How dissociation speeds the absorption of a weak acid: limits and scaling

A weak acid HA enters a water film of thickness δ as molecules and crosses it both as HA and as the ion pair H⁺ + A⁻. The enhancement factor E is the total flux of A (as HA and A⁻) divided by the flux of HA alone between the same end concentrations. Here C is the concentration of undissociated HA, with Ci at the gas interface and Cb in the bulk.

Premises: steady one-dimensional diffusion, constant diffusivities, an ideal solution, dissociation equilibrium at every point, electroneutrality and no electric current. H⁺ and A⁻ are the sole ions; OH⁻ and bifluoride are neglected. Ka is a concentration.

1. Build the flux

Electroneutrality gives [H⁺] = [A⁻] = c, and equilibrium gives c = √(Ka C).

Pause: H⁺ and A⁻ have different diffusivities D₊ and D₋. What makes them travel together?

An electric field does. With ψ the potential in units of RT/F, the ion fluxes are

J₊ = −D₊(dc/dx + c dψ/dx)
J₋ = −D₋(dc/dx − c dψ/dx)

Zero current means J₊ = J₋, so c dψ/dx = −[(D₊ − D₋)/(D₊ + D₋)] dc/dx. Substitution gives J₊ = J₋ = −D± dc/dx, with

D± = 2D₊D₋/(D₊ + D₋).

The total flux N = −D_HA dC/dx − D± dc/dx is uniform, because the reaction converts HA to A⁻ without creating A. Integration across the film gives

Nδ = D_HA(Ci − Cb) + D±√Ka(√Ci − √Cb).

Division by D_HA(Ci − Cb) = D_HA(√Ci − √Cb)(√Ci + √Cb) gives

E = 1 + (D±/D_HA) √Ka/(√Ci + √Cb).

At Ci = Cb both fluxes vanish, and E denotes the limit.

2. Count the groups

Pause: E could depend on D_HA, D₊, D₋, Ka, Ci, Cb and δ. How many dimensionless groups do these form?

Seven quantities in three dimensions (length, time, amount) form four groups: D₊/D_HA, D₋/D_HA, κ = Ka/Ci and β = Cb/Ci. The thickness δ enters none of them, so E is independent of δ while N varies as 1/δ. The derivation merges the two ion groups into r = D±/D_HA:

E = 1 + X, X = r√κ/(1 + √β).

3. Take each parameter to its limits

Ka and r. For X ≪ 1, E tends to 1 with leading correction X. For X ≫ 1, E = X(1 + 1/X), so E grows as √Ka and as r. Small D_HA means large r: Nδ then tends to D±√Ka(√Ci − √Cb), with correction D_HA(Ci − Cb).

Pause: what happens to E if Ci and Cb are exchanged?

Nothing, since the formula is symmetric. One pair of limits therefore serves both concentrations:

Ci ≫ Cb: E − 1 = r√(Ka/Ci) [1 − √(Cb/Ci) + …]
Ci ≪ Cb: E − 1 = r√(Ka/Cb) [1 − √(Ci/Cb) + …]

The second case is desorption. Between them, for Cb = (1 − ε)Ci with small ε,

E − 1 = ½r√κ (1 + ε/4 + …).

Ion diffusivities. For D₊ ≫ D₋, D± = 2D₋(1 − D₋/D₊ + …): the slower ion sets the pace. For D₊ ≪ D₋, exchange the labels.

4. Find the crossovers

Pause: at what Ci do ions and molecules carry equal flux into an acid-free bulk?

Equal shares mean X = 1 and E = 2. With Cb = 0 this gives

Ci* = r²Ka.

Step 4 is illustrated by plotting E against Ci/Ci* for an acid-free bulk, Cb = 0, where X = √(Ci*/Ci) and the scaling absorbs r and Ka. The full result follows the ion limit X at low Ci and the molecular limit 1 at high Ci. The two limits cross at Ci = Ci*, where E = 2 is twice either of them.

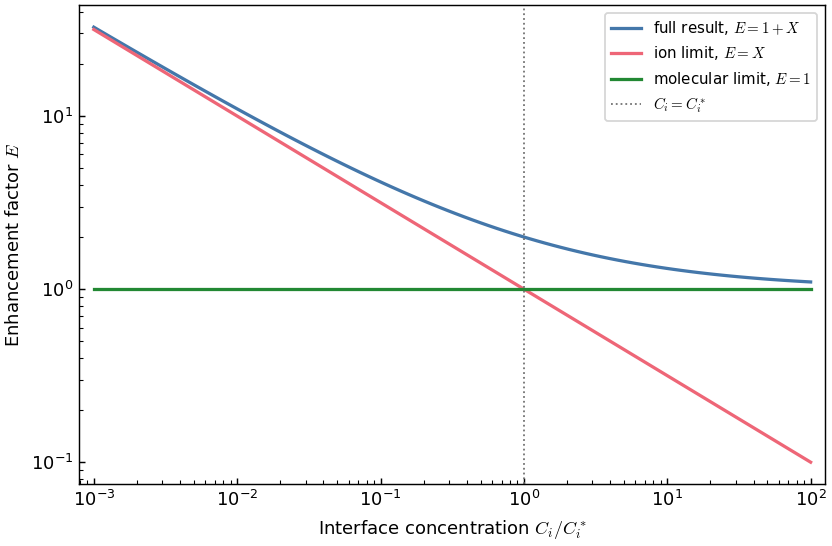

In general the condition is √Ci + √Cb = r√Ka. The two concentration limits cross at Ci = Cb, where E − 1 is half of either leading form. The two ion limits cross at D₊ = D₋, where D± is half of either leading form.

For Cb = 0 the local exponent of the flux is

d ln N/d ln Ci = (1 + X/2)/(1 + X).

It runs from 1 at high Ci to ½ at low Ci and equals ¾ at Ci*.

5. Put in numbers

Take a model of HF with undissociated interface concentration Ci = 0.05 mol/L. Its parameters are assumed: Ka = 7 × 10⁻⁴ mol/L, D₊ = 9 × 10⁻⁹ m²/s, D₋ = 1.5 × 10⁻⁹ m²/s and D_HA = 1.7 × 10⁻⁹ m²/s. They give D± = 2.57 × 10⁻⁹ m²/s and r = 1.51.

Pause: is this interface above or below the crossover?

Above: Ci* = 0.00160 mol/L. Molecules carry most of the flux.

Acid-free bulk, Cb = 0: E = 1.18
Loaded bulk, Cb = Ci/4: E = 1.12
Dilute interface, Ci = 10⁻⁴ mol/L, Cb = 0: E = 5.00

In the first case ions carry 15.2 % of the flux, and the flux exponent is 0.924. Diluting the interface raises E but lowers N, because the exponent stays positive.